# Shrinkage of a learned etch depth toward the training mean

**Conventions.** The true depth at a measurement site is $d$, taken as the mean depth of the memory channel holes under the measuring spot. The training population has mean depth $m$ and variance $s^2>0$, and $x=d-m$ is the excursion of a site. A negative $x$ means holes shallower than the training mean. The training labels equal $d$. $E$ denotes an expectation, and a vertical bar inside it means "given". The regressor attains the minimum of the expected squared error over all functions of the signal with finite second moment.

## Problem 1. What the regressor learns

A signal $y$ is recorded at each site. Find the function $f(y)$ that minimises $E[(f(y)-d)^2]$.

**Solution.** Let $\mu(y)=E[d\mid y]$. At fixed $y$, write $f-d=(f-\mu)+(\mu-d)$ and square:

$$E[(f-d)^2\mid y]=(f-\mu)^2+2(f-\mu)\,E[\mu-d\mid y]+E[(\mu-d)^2\mid y].$$

The middle term vanishes by the definition of $\mu$. The last term is the conditional variance of $d$, which does not contain $f$. The first term is non-negative and is zero for $f=\mu$. Averaging over $y$ preserves this minimum, so

$$f(y)=E[d\mid y].$$

The regressor returns the mean depth of the training population at the signal $y$.

## Problem 2. Reducing the signal to one depth estimate

The signal consists of two reflectance changes $y_1,y_2$, counted from the noise-free signal at depth $m$:

$$y_i=g_i x+n_i .$$

The sensitivities $g_1,g_2$ are constants, not both zero. The noise $(n_1,n_2)$ is Gaussian with zero mean, independent of $x$, with variance $\sigma^2>0$ in each channel and correlation $\rho$, where $|\rho|<1$. Show that the signal is equivalent to one unbiased estimate $\hat x$ of the excursion, and find its error variance $u^2$.

**Solution.** Collect the channels into columns $y$, $g$ and $n$. The noise covariance $C$ has the inverse

$$C^{-1}=\frac{1}{\sigma^2(1-\rho^2)}\begin{pmatrix}1&-\rho\\-\rho&1\end{pmatrix}.$$

The probability density of $y$ at given $x$ is proportional to $e^{-Q/2}$ with $Q=(y-gx)^TC^{-1}(y-gx)$. Define

$$\frac1{u^2}=g^TC^{-1}g=\frac{g_1^2-2\rho g_1g_2+g_2^2}{\sigma^2(1-\rho^2)},$$

$$\hat x=u^2g^TC^{-1}y=\frac{(g_1-\rho g_2)\,y_1+(g_2-\rho g_1)\,y_2}{g_1^2-2\rho g_1g_2+g_2^2}.$$

Since $C^{-1}$ is positive definite and $g\neq0$, $u^2$ is positive. Expanding $Q$ and completing the square in $x$ gives

$$Q=y^TC^{-1}y-\frac{\hat x^2}{u^2}+\frac{(x-\hat x)^2}{u^2}.$$

The first two terms do not contain $x$. They cancel when the distribution of $x$ at given $y$ is normalised, so that distribution depends on $y$ through $\hat x$ alone.

Inserting $y=gx+n$ gives $\hat x=x+\nu$ with $\nu=u^2g^TC^{-1}n$. This error is Gaussian, has zero mean and is independent of $x$. Its variance is

$$u^4\,g^TC^{-1}C\,C^{-1}g=u^4\cdot\frac1{u^2}=u^2.$$

Hence $\hat d=m+\hat x$ is an unbiased depth estimate with error variance $u^2$, and it carries all the information on depth in the signal.

## Problem 3. The shrinkage factor

Let the training population be Gaussian. Find the regressor's prediction $p$ as a function of $\hat d$, and the variance of the true depth at given signal.

**Solution.** By Problems 1 and 2, $p=m+E[x\mid\hat x]$. Bayes' theorem gives a density of $x$ proportional to

$$\exp\left[-\frac{x^2}{2s^2}-\frac{(x-\hat x)^2}{2u^2}\right].$$

With

$$k=\frac{s^2}{s^2+u^2},$$

completing the square yields

$$\frac{x^2}{s^2}+\frac{(x-\hat x)^2}{u^2}=\frac{(x-k\hat x)^2}{k u^2}+\frac{\hat x^2}{s^2+u^2}.$$

The last term does not contain $x$. The density is therefore Gaussian with mean $k\hat x$ and variance $ku^2$, and

$$\boxed{\,p=m+\frac{s^2}{s^2+u^2}\,(\hat d-m)\,}$$

Because $s^2$ and $u^2$ are positive, $0<k<1$. For $\hat d\neq m$ the prediction lies between the training mean and the unbiased estimate.

## Problem 4. Response to a real excursion

A site has the fixed true excursion $x$.

(a) Find the mean and standard deviation of the reported excursion $p-m$ over repeated noise.

(b) For which $x$ does $p$ have a smaller mean squared error than $\hat d$?

(c) $N$ sites share the same $x$ and have independent noise. What does averaging their predictions achieve?

**Solution.** (a) From $p-m=k(x+\nu)$, the mean is $kx$ and the standard deviation is $ku$. On average a real excursion is reported at $k$ times its size. The bias is $-(1-k)x$.

(b) The mean squared error of $p$ is the squared bias plus the variance, $(1-k)^2x^2+k^2u^2$. That of $\hat d$ is $u^2$. The prediction has the smaller error if

$$x^2<u^2\,\frac{1-k^2}{(1-k)^2}=u^2\,\frac{1+k}{1-k}=2s^2+u^2.$$

Averaged over the training population, where $E[x^2]=s^2$, the error of $p$ is

$$(1-k)^2s^2+k^2u^2=\frac{s^2u^2}{s^2+u^2}=ku^2<u^2.$$

The regressor thus gains on the population average and loses at sites with $|x|>\sqrt{2s^2+u^2}$.

(c) The average has standard deviation $ku/\sqrt N$ and bias $-(1-k)x$. Averaging reduces the scatter and leaves the shrinkage unchanged.

## Problem 5. Two regression slopes

On the Gaussian training population, predictions are compared with true depths. Find the slope of the linear regression of $p$ on $d$ and that of $d$ on $p$. Then recover the unbiased estimate from $p$.

**Solution.** Since $\nu$ is independent of $x$,

$$\mathrm{Cov}(p,d)=ks^2,\qquad \mathrm{Var}(p)=k^2(s^2+u^2)=ks^2,\qquad \mathrm{Var}(d)=s^2.$$

The two slopes are

$$\frac{\mathrm{Cov}(p,d)}{\mathrm{Var}(d)}=k,\qquad \frac{\mathrm{Cov}(p,d)}{\mathrm{Var}(p)}=1.$$

The second slope is 1 for every $k$, so a unit slope of $d$ against $p$ does not show that shrinkage is absent. The slope of $p$ against $d$ reveals it.

Solving the boxed result for the estimate gives

$$\hat d=m+\frac{p-m}{k}.$$

This correction removes the bias at fixed $d$ and raises the standard deviation from $ku$ to $u$.

## Problem 6. Etch depth of memory channel holes

A regressor of the kind derived above reports the etch depth of memory channel holes in a model system. The training population is Gaussian, and the signal follows Problem 2 with the parameters below.

| Quantity | Value | Status |
|---|---|---|
| Training mean $m$ | 6000 nm | given |
| Training standard deviation $s$ | 30 nm | given |
| Sensitivity $g_1$ | 0.0002 per nm | assumed |
| Sensitivity $g_2$ | −0.0001 per nm | assumed |
| Noise standard deviation $\sigma$ | 0.006 | assumed |
| Noise correlation $\rho$ | 0.5 | assumed |

Sites shallower than $m-L$ with $L$ = 80 nm count as underetched.

(a) Find $u$ and $k$.

(b) A site gives $y_1$ = −0.018 and $y_2$ = 0.010. Find $\hat d$ and $p$, and compare both with the limit.

(c) A site lies at the limit, $x=-L$. Find the mean reported excursion and the probability that $p$ falls below $m-L$.

(d) Find the bias and standard deviation of the average prediction over 25 such sites with independent noise.

(e) Choose an alarm threshold for $p$ that flags a site at the limit with probability one half.

**Solution.** (a) The formula of Problem 2 gives $u$ = 19.6 nm. Then $k=s^2/(s^2+u^2)$ = 0.700.

(b) The estimated excursion is $\hat x$ = -92.9 nm, so $\hat d$ = 5907.1 nm. The regressor reports an excursion $k\hat x$ = -65.0 nm, hence $p$ = 5935.0 nm. The limit is $m-L$ = 5920.0 nm. The unbiased estimate lies below it and the prediction lies above it, so shrinkage changes the verdict.

For a site drawn from the training population, the true depth at this signal has mean $p$ and standard deviation $\sqrt k\,u$ = 16.4 nm. Over repeated noise at a fixed excursion, $\hat d$ is unbiased.

(c) The mean reported excursion is $-kL$ = -56.0 nm. The condition $p<m-L$ means $k(-L+\nu)<-L$, or

$$\nu<-L\left(\frac1k-1\right)=-\frac{Lu^2}{s^2}.$$

Since $\nu$ is Gaussian with standard deviation $u$, the probability is

$$P=\frac12\,\mathrm{erfc}\!\left(\frac{Lu}{\sqrt2\,s^2}\right),\qquad \mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-t^2}\,dt.$$

Its value is 0.0404. The same threshold applied to $\hat d$ flags the site with probability one half, because $\hat d$ is distributed symmetrically about $m-L$. For the mean prediction to reach the limit, the real underetch must be $L/k$ = 114.3 nm.

(d) The bias is $(1-k)L$ = 24.0 nm toward the training mean. The standard deviation of the average is $ku/\sqrt N$ = 2.7 nm. The bias is the larger of the two.

(e) Set the alarm at

$$p<m-kL,$$

that is, below 5944.0 nm. By the boxed result this is the same condition as $\hat d<m-L$, so a site at the limit is flagged with probability one half. The site in (b) is then flagged as well.

How far below the training mean must a site lie before it is likely to be flagged? The plot shows the probability of an alarm over repeated noise against the true underetch $-x$ for the thresholds $m-L$ and $m-kL$, with $L$ = 80 nm, $u$ = 19.6 nm and $k$ = 0.700 held fixed. The two curves have the same shape, but the one for $m-L$ reaches one half only at $L/k$ = 114.3 nm, while the one for $m-kL$ does so at the limit itself.

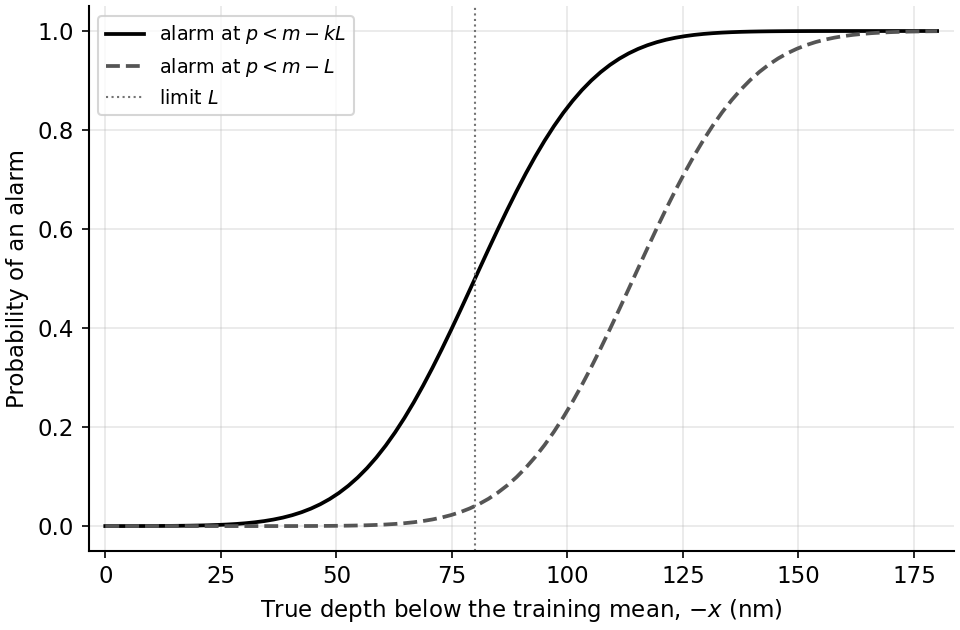

**Final result.** With Gaussian depths and independent Gaussian signal noise, the regressor reports $m+k(\hat d-m)$ with $k=s^2/(s^2+u^2)$. In this model a real etch-depth excursion appears on average at 0.700 times its size.